Meniscus-driven pull-in of two standing pillars

Premises

Two equal round pillars of radius r and height H are clamped upright on a rigid substrate, their axes a pitch P apart. A liquid of surface tension γ covers the substrate. Its surface has fallen to the tips and meets the side walls at the contact angle θ, measured through the liquid, with 0 ≤ θ < π/2. The pair stands alone, and the surface is flat far from it.

The distance d between the tip centres is large compared with r and small compared with the capillary length ℓ = √(γ/(ρ_L g)), where ρ_L is the liquid density and g the gravitational acceleration. Gravity is therefore dropped, and the pressure is the same on both sides of the surface.

The pillars are slender Euler–Bernoulli rods with axial Young's modulus E and second moment of area I = πr⁴/4. They bend with small slopes in the plane of their axes. The meniscus acts as a point force at each tip. Its horizontal part is treated first, and its vertical part is added in the last section.

The force between the tips

Around a single pillar, let the surface have height h at distance ρ from the axis and be inclined by ψ to the horizontal. At the wall ψ = π/2 − θ. Vertical force balance on the surface between the wall and the radius ρ gives 2πγρ sin ψ = 2πγr cos θ. With Q = r cos θ, the pillar is pulled down by the force V = 2πγQ, and

dh/dρ = −Q/√(ρ² − Q²).   (1)

For ρ ≫ r the slope is small whatever the contact angle, and h = −Q ln ρ + constant. A surface of small slope with no pressure difference obeys Laplace's equation, so to leading order in r/d the menisci of the two pillars add.

Draw a circle about pillar 1 with radius r ≪ ρ ≪ d and horizontal outward unit normal n. The surface outside pulls on a counterclockwise line element dl with the force γ dl × ν, where ν is the upward unit normal of the surface. To second order in the slope, the horizontal part of this force per unit projected length is

f = γ[(1 + ½|∇h|²) n − (n·∇h)∇h].   (2)

On the circle ∇h = −(Q/ρ)n + G. The gradient G due to pillar 2 is uniform for ρ ≪ d, has magnitude Q/d and points towards pillar 2. In (2), the terms without G are a constant times n, and those quadratic in G are odd in n, so both integrate to zero around the circle. The cross terms add up to γQG/ρ. The enclosed surface is in equilibrium and passes the total force to the pillar. Multiplication by the circumference 2πρ gives the attraction

F = A/d,   A = 2πγr² cos²θ,   (3)

whose potential energy is A ln(d/P).

A model with one coordinate per pillar

Let z be the height above the substrate, and let primes denote d/dz. Give each pillar the deflection w(z) = xφ(z), with the single shape function

φ(z) = (3Hz² − z³)/(2H³).

It satisfies the clamping conditions φ(0) = φ′(0) = 0, and φ(H) = 1 makes x the tip displacement. Since φ″ = 3(H − z)/H³, the bending energy ½EI∫w″² dz, integrated from 0 to H, equals ½kx² with

k = 3EI/H³ = 3πEr⁴/(4H³).   (4)

Count the displacements x₁ and x₂ as positive towards the other pillar, so that d = P − x₁ − x₂. The energy of the model is

U = ½k(x₁² + x₂²) + A ln[(P − x₁ − x₂)/P].   (5)

Equilibrium requires kx₁ = kx₂ = A/d. Both tips thus move by the same amount δ, which obeys kδ(P − 2δ) = A. In terms of the load parameter λ = (8/P²)(A/k) and σ = √(1 − λ), the roots are

δ = (P/4)(1 ∓ σ),   d = (P/2)(1 ± σ).   (6)

The matrix of second derivatives of U has diagonal elements k − A/d² and off-diagonal elements −A/d². The sway mode, x₁ = −x₂, leaves d unchanged and has the eigenvalue k. The closing mode, x₁ = x₂, has the eigenvalue

K = k − (2/d²)A.   (7)

For the upper signs in (6), K = 2kσ/(1 + σ) is positive, and this root is stable. For the lower signs, K = −2kσ/(1 − σ) is negative, and that root is unstable.

At λ = 1 the roots merge at δ = P/4 and d = P/2, and K vanishes. For λ > 1 no equilibrium exists, because δ(P − 2δ) cannot exceed P²/8, and the tips of the model close until they touch. This is pull-in. Inserting (3) and (4) into λ = 1 gives the critical height

H_c³ = 3Er²P²/(64γ cos²θ),   (8)

and λ = (H/H_c)³. The tips touch at d = 2r, so the instability precedes contact if P > 4r. The use of (3) at d = P/2 requires P ≫ 4r.

Comparison with rods of arbitrary shape

The general statement is that two rods, free to take any shape under the tip force (3), pull in at the height (8). To prove it, write any clamped deflection as w = xφ + v, with x = w(H). The remainder satisfies v(0) = v′(0) = v(H) = 0. Two integrations by parts give

∫φ″v″ dz = [φ″v′ − φ‴v] + ∫φ⁗v dz = 0,

where the bracket is taken between 0 and H, and φ″(H) = 0 and φ⁗ = 0 have been used. The bending energy therefore separates into ½kx² + ½EI∫v″² dz. The capillary energy depends on the tip positions and does not contain v. Hence v = 0 in every equilibrium, and any other v raises the energy. The two-coordinate model has exactly the equilibria and the stability limit of the continuous rods.

This agreement depends on the choice of φ. The parabola z²/H² gives k = 4EI/H³ and overestimates H_c by the factor (4/3)^(1/3) = 1.10.

Sparse silicon pillars in water

Take r = 25 nm and P = 300 nm, with the pillar axes along [100]. For uniaxial stress along a cube axis,

E = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂).

The compiled values for bulk silicon, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018), give E = 130 GPa, which is assumed to hold for the pillars. Water is represented by a model liquid with assumed values γ = 0.07 N/m, ρ_L = 1000 kg/m³ and cos θ = 0.8. The results below belong to this model.

With g = 9.81 m/s², the capillary length is 2.67 mm, more than a thousand times the pitch. The interaction constant is A = 1.76 × 10⁻¹⁶ J, and (8) gives H_c = 1971 nm. Equations (4), (6) and (7) give the stable branch and its end point:

H (nm)   k (N/m)   λ   δ (nm)   d (nm)   K/k
1000   0.120   0.131   5.07   290   0.965
1400   0.0436   0.359   14.9   270   0.889
1700   0.0244   0.642   30.1   240   0.749
1971   0.0156   1   75   150   0

At pull-in the attraction is 1.17 × 10⁻⁹ N, and a gap of 100 nm still separates the walls at the tips. The tip slope is 3P/(8H_c) = 0.0571, consistent with the premise of small slopes. By (8), halving γ cos²θ raises the critical height by the factor 1.26, and doubling the pitch raises it by the factor 1.59.

The vertical pull

The downward force V adds a bending moment to a deflected pillar. With both tip forces and w(H) = δ, the moment balance reads

EIw″ = F(H − z) + V(δ − w).

Put κ = √(V/(EI)) and u = κH, with u < π/2. The clamped solution is

w = [F/(Vκ)] [tan u (1 − cos κz) + sin κz − κz].

Its tip stiffness F/δ = EIκ³/(tan u − u) replaces k in (5). Pull-in occurs when this stiffness equals (8/P²)A = 3EI/H_c³, that is, at the height H* = u/κ for which

tan u − u = u₀³/3,   u₀² = (κH_c)² = 3P²/(8QH_c).   (9)

Since tan u − u = (u³/3)(1 + 2u²/5 + …), with all coefficients positive, H* lies below H_c, and

H*/H_c = 1 − 2u₀²/15 + … = 1 − P²/(20QH_c) + … .

For the silicon example u₀² = 0.856, and the root of (9) gives H* = 1769 nm, which is 10 percent below H_c. Equation (8) is thus the pull-in height of an isolated pair under the conditions 4r ≪ P ≪ ℓ and P² ≪ 20rH_c cos θ.

How tall can the pillars be and still stand apart? The plot shows the height H at which a tip displacement δ is an equilibrium, for the silicon pair with r = 25 nm and P = 300 nm in the model liquid, with and without the vertical pull. Both curves rise along the stable branch and fall along the unstable one, and the two branches meet at δ = P/4 = 75 nm in either case, but the vertical pull lowers the maximum from H_c = 1971 nm to H* = 1769 nm.

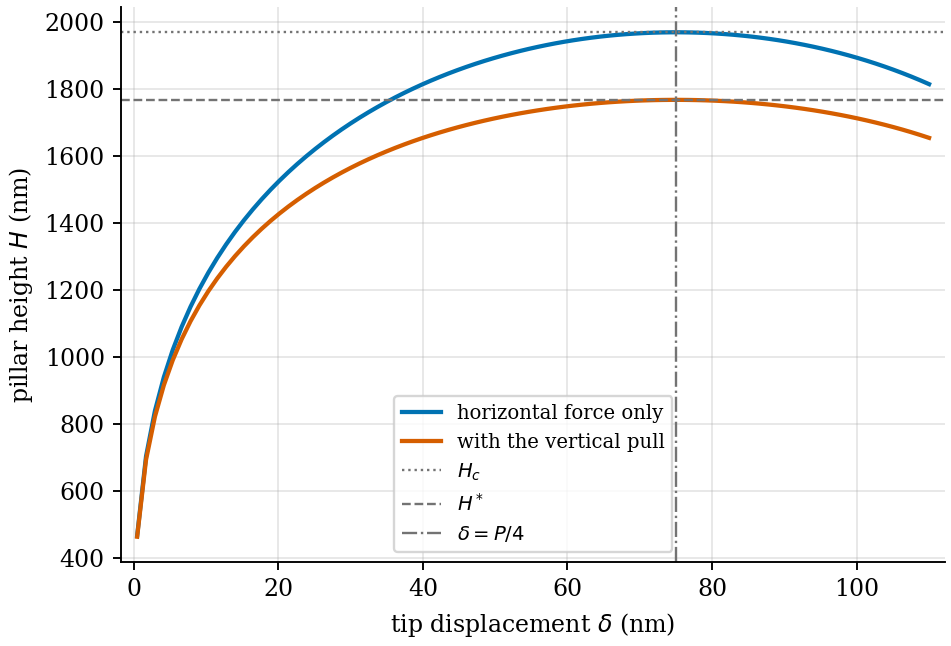

